# Leakage tail and mean leakage from three retention quantiles

## Problem

In the gate-edge overlap region of a model DRAM cell, trap-assisted tunnelling carries the leakage current

$$i=i_0\exp\!\left(\frac{F^2}{F_G^2}\right),$$

where $F$ is the local field along a fixed direction. From cell to cell $F$ is Gaussian with mean $F_0>0$ and standard deviation $s$. The parameters $i_0$, $F_G$ and $s$ are the same for all cells. Each cell keeps its current while it loses the charge $Q$ that separates a good reading from a failed one, so its retention time is $t=Q/i$.

Given are $F_0$ = 8 × 10⁵ V/cm, $Q$ = 4 × 10⁻¹⁵ C, and the times by which stated fractions of the cells have failed. The readings are made for this exercise and rounded as data are. The label $z$ is the standard normal deviate of the leakage: a fraction $\Phi(-z)$ of the cells leaks more than the cell at $z$, with $\Phi$ the standard normal distribution function.

| $z$ | failed fraction | time | reading (s) |
|---|---|---|---|
| 2 | 0.02275 | $t_+$ | 0.0134 |
| 1 | 0.1587 | $t_1$ | 0.303 |
| 0 | 1/2 | $t_0$ | 3.66 |
| −2 | 0.9772 | $t_-$ | 89.0 |

The readings have independent errors, each with relative standard error $r$ = 0.02. $F_0$ and $Q$ are taken as free of error. Sought are $i_0$, $F_G$ and $s$, the exponent of the leakage tail, and the mean leakage, if it is finite. The reading $t_1$ is held back as a check.

## Result

Two combinations of the times carry the inference:

$$B=\frac14\ln\frac{t_-}{t_+},\qquad C=\frac18\ln\frac{t_0^2}{t_+t_-}.$$

With $i_{50}=Q/t_0$ and $D=1-2C$,

$$s=\frac{2F_0C}{B},\qquad F_G=\frac{2F_0\sqrt C}{B},\qquad i_0=i_{50}\,e^{-B^2/(4C)},\qquad \alpha=\frac{F_G^2}{2s^2}=\frac1{2C}.$$

Here $\alpha$ is the tail exponent: the probability that $i/i_0$ exceeds $y$ falls as $y^{-\alpha}$, up to factors that vary more slowly than any power of $y$. The mean leakage is finite if and only if $C<1/2$, which is the condition $2s^2<F_G^2$, and then

$$\langle i\rangle=\frac{i_{50}}{\sqrt D}\,e^{B^2/(2D)}
=\frac{i_0}{\sqrt{1-2s^2/F_G^2}}\exp\!\left(\frac{F_0^2}{F_G^2-2s^2}\right).$$

The data give:

| quantity | value | standard error |
|---|---|---|
| $B$ | 2.200 | 0.0071 |
| $C$ | 0.3023 | 0.0061 |
| $s$ (V/cm) | 2.20 × 10⁵ | 4500 |
| $F_G$ (V/cm) | 4.00 × 10⁵ | 4200 |
| $i_0$ (A) | 2.00 × 10⁻¹⁷ | 1.4 × 10⁻¹⁸ |
| $\alpha$ | 1.65 | 0.033 |
| $\langle i\rangle$ (A) | 7.93 × 10⁻¹³ | 1.5 × 10⁻¹³ |

The curvature $C$ lies 32 standard errors below $1/2$, so the model's mean leakage is finite. It lies 8.5 standard errors above $1/4$, and this makes the second moment infinite. The mean is 726 times the median current $i_{50}$, and its relative error is 9.7 times that of a single reading.

## Proof of the inversion

Write $F=F_0+sz$ with $z$ standard normal. Then

$$\ln\frac{i}{i_0}=\frac{F_0^2}{F_G^2}+Bz+Cz^2,\qquad B=\frac{2F_0s}{F_G^2},\qquad C=\frac{s^2}{F_G^2}.$$

For $F>0$ the current rises with $F$, hence with $z$. If the cells with negative field are left out of the count, the leakage quantile at $z$ is therefore this expression at the same $z$. At $z=0$ it gives $i_{50}=i_0\exp(F_0^2/F_G^2)$, and since $i=Q/t$,

$$\ln\frac{t_0}{t(z)}=Bz+Cz^2.$$

Put $z=2$ and $z=-2$:

$$\ln\frac{t_0}{t_+}=2B+4C,\qquad \ln\frac{t_0}{t_-}=-2B+4C.$$

Half the difference is $2B$ and half the sum is $4C$, which gives the stated combinations. Dividing the definitions gives $C/B=s/(2F_0)$, hence $s$. Then $F_G=s/\sqrt C$, and $F_0^2/F_G^2=B^2/(4C)$ gives $i_0$.

**Cells with negative field.** The exact probability that $|F|$ stays below $F_0+sz$, for $F_0+sz>0$, is

$$\Phi(z)-\Phi\!\left(-\frac{2F_0}{s}-z\right).$$

The second term was dropped. It is largest at the lowest $z$ used, where the inferred parameters make it 6.6 × 10⁻⁸, against the fraction 0.02275 that defines the quantile. Solving for the quantile with both terms changes $t_-$ by a relative amount below a thousandth of $r$.

**Check with the fourth reading.** At $z=1$ the inferred parameters predict

$$t_1=t_0\,e^{-B-C},$$

which is 0.300 s. In terms of the readings,

$$\ln t_1=\tfrac38\ln t_++\tfrac34\ln t_0-\tfrac18\ln t_-.$$

The difference between the logarithms of reading and prediction thus has standard error $r\sqrt{1+46/64}$, or 0.026. The difference found is 0.011, within one standard error.

## Proof of the mean and of the tail

The mean of $i$ over the standard normal $z$ is

$$\langle i\rangle=\frac{i_{50}}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{Bz-Dz^2/2}\,dz,
\qquad Bz-\frac{Dz^2}{2}=\frac{B^2}{2D}-\frac D2\left(z-\frac BD\right)^2 .$$

For $D>0$ the Gaussian integral gives the first form of the mean. The second follows from

$$\frac{F_0^2}{F_G^2}+\frac{B^2}{2D}=\frac{F_0^2}{F_G^2}\left(1+\frac{2C}{D}\right)=\frac{F_0^2}{F_G^2D}=\frac{F_0^2}{F_G^2-2s^2}.$$

For $D\le0$ the integrand does not decay as $z\to\infty$, and the mean is infinite. This integral includes the negative fields, so nothing is dropped here.

The moment of order $n>0$ has $nB$ and $nC$ in place of $B$ and $C$. It is finite if and only if $2nC<1$, that is, $n<\alpha$. With $\alpha$ between 1 and 2 the mean exists and the variance does not. The average current of a finite set of independent cells then has infinite variance too, so no standard error can be assigned to it from a second moment.

For the tail, set $x=\sqrt{\alpha\ln y}$ and $x_0=F_0/(s\sqrt2)$. The event $i>yi_0$ with $y>1$ means $|F|>F_G\sqrt{\ln y}$, so

$$P(i>yi_0)=\tfrac12\operatorname{erfc}(x-x_0)+\tfrac12\operatorname{erfc}(x+x_0).$$

For large $x$, $\operatorname{erfc}(x)\simeq e^{-x^2}/(x\sqrt\pi)$. Hence $-\ln P=(x-x_0)^2+O(\ln x)$, and division by $\ln y=x^2/\alpha$ gives the limit $\alpha$.

If $F_0$ were zero, the tail would be $y^{-\alpha}/\sqrt{\pi\alpha\ln y}$, a power with a logarithmic correction. For $F_0>0$ there is the further factor $\exp(F_0F_G\sqrt{\ln y}/s^2)$. It grows faster than any power of $\ln y$ but more slowly than any power of $y$, so the exponent stays the same. Since $t=Q/i$, the fraction $P$ of cells that fail before $t$ obeys $\ln P/\ln t\to\alpha$ as $t\to0$, with $t$ in any fixed unit.

## How errors carry through

Let $\delta_+,\delta_0,\delta_-$ be the errors of $\ln i$ at $z=2,0,-2$. They are minus the errors of $\ln t$, and to first order each has standard deviation $r$. Then

$$\delta B=\frac{\delta_+-\delta_-}{4},\qquad \delta C=\frac{\delta_++\delta_--2\delta_0}{8},$$

$$\sigma_B=\frac{\sqrt2}{4}\,r,\qquad \sigma_C=\frac{\sqrt6}{8}\,r .$$

The covariance of $B$ and $C$ vanishes, because $\delta_+$ and $\delta_-$ enter $\delta B$ with opposite signs and $\delta C$ with equal ones. The product forms of $s$, $F_G$ and $\alpha$ therefore give

$$\left(\frac{\sigma_s}{s}\right)^2=\frac{\sigma_C^2}{C^2}+\frac{\sigma_B^2}{B^2},\qquad
\left(\frac{\sigma_{F_G}}{F_G}\right)^2=\frac{\sigma_C^2}{4C^2}+\frac{\sigma_B^2}{B^2},\qquad
\frac{\sigma_\alpha}{\alpha}=\frac{\sigma_C}{C}.$$

The currents $i_0$ and $\langle i\rangle$ both have the form $X=i_{50}\,e^{g(B,C)}$, and $i_{50}$ shares the error $\delta_0$ with $C$. Write $g_B$ and $g_C$ for the partial derivatives of $g$. Collecting the coefficients of the three errors gives

$$\left(\frac{\sigma_X}{X}\right)^2=r^2\left[\frac{g_B^2}{8}+\frac{g_C^2}{32}+\left(1-\frac{g_C}{4}\right)^2\right].$$

The derivatives are

| $X$ | $g_B$ | $g_C$ |
|---|---|---|
| $i_0$ | $-B/(2C)$ | $B^2/(4C^2)$ |
| $\langle i\rangle$ | $B/D$ | $B^2/D^2+1/D$ |

For the mean, $g_C$ grows as $D^{-2}$ when $C$ approaches $1/2$ at fixed $B$. The relative error of the mean thus diverges at the point where the mean itself does. A finite change tests the linear step: multiplying $t_0$ alone by $1+r$ raises $\ln\langle i\rangle$ by 0.150, and the first-order formula gives 0.146.

Errors in the quantities held fixed act simply. A common factor on all times, or an error in $Q$, leaves $B$, $C$, $s$, $F_G$ and $\alpha$ unchanged and rescales both currents. A relative error of $F_0$ passes undiminished to $s$ and $F_G$, while $\alpha$, $i_0$ and $\langle i\rangle$ do not depend on $F_0$ once the times are given.

## Which cells supply the mean

The integrand of the mean is symmetric about $z^*=B/D$, here 5.57. Half of the mean leakage therefore comes from cells with $z>z^*$, a fraction $\Phi(-z^*)$ = 1.3 × 10⁻⁸ of the population. Their fields exceed $F_0+sz^*=F_0/D$, or 2.02 × 10⁶ V/cm.

An array of 10⁶ cells holds on average 0.013 such cells. The probability that it holds at least one is no larger than this number. The readings reach to $z=2$, so the inferred mean rests on the Gaussian field law and the exponential current law holding out to and beyond $z^*$. The standard error in the table covers the errors of the readings under these two premises.

The density per unit $z$ is plotted for the cells and for their contribution to the mean leakage, each normalized to unit area, with $B$ = 2.200 and $C$ = 0.3023 held fixed. The cells centre on $z=0$ and the contribution on $z^*$, so the two curves overlap little. Nearly all of the mean comes from beyond the highest reading at $z=2$.

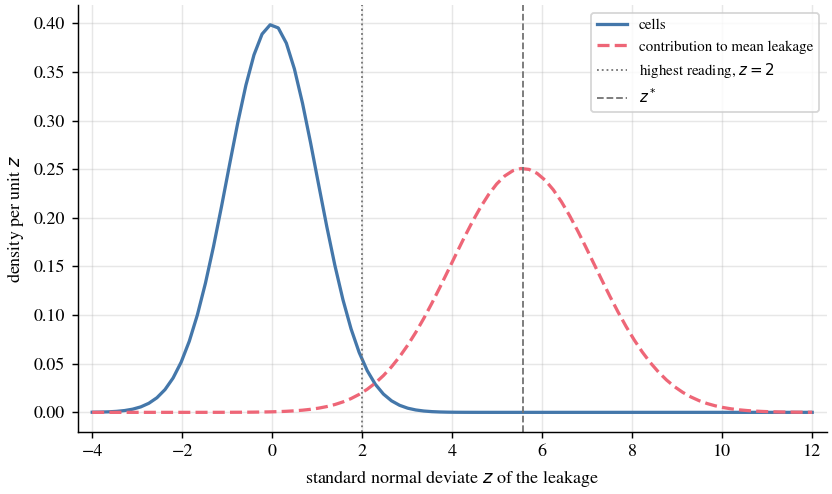

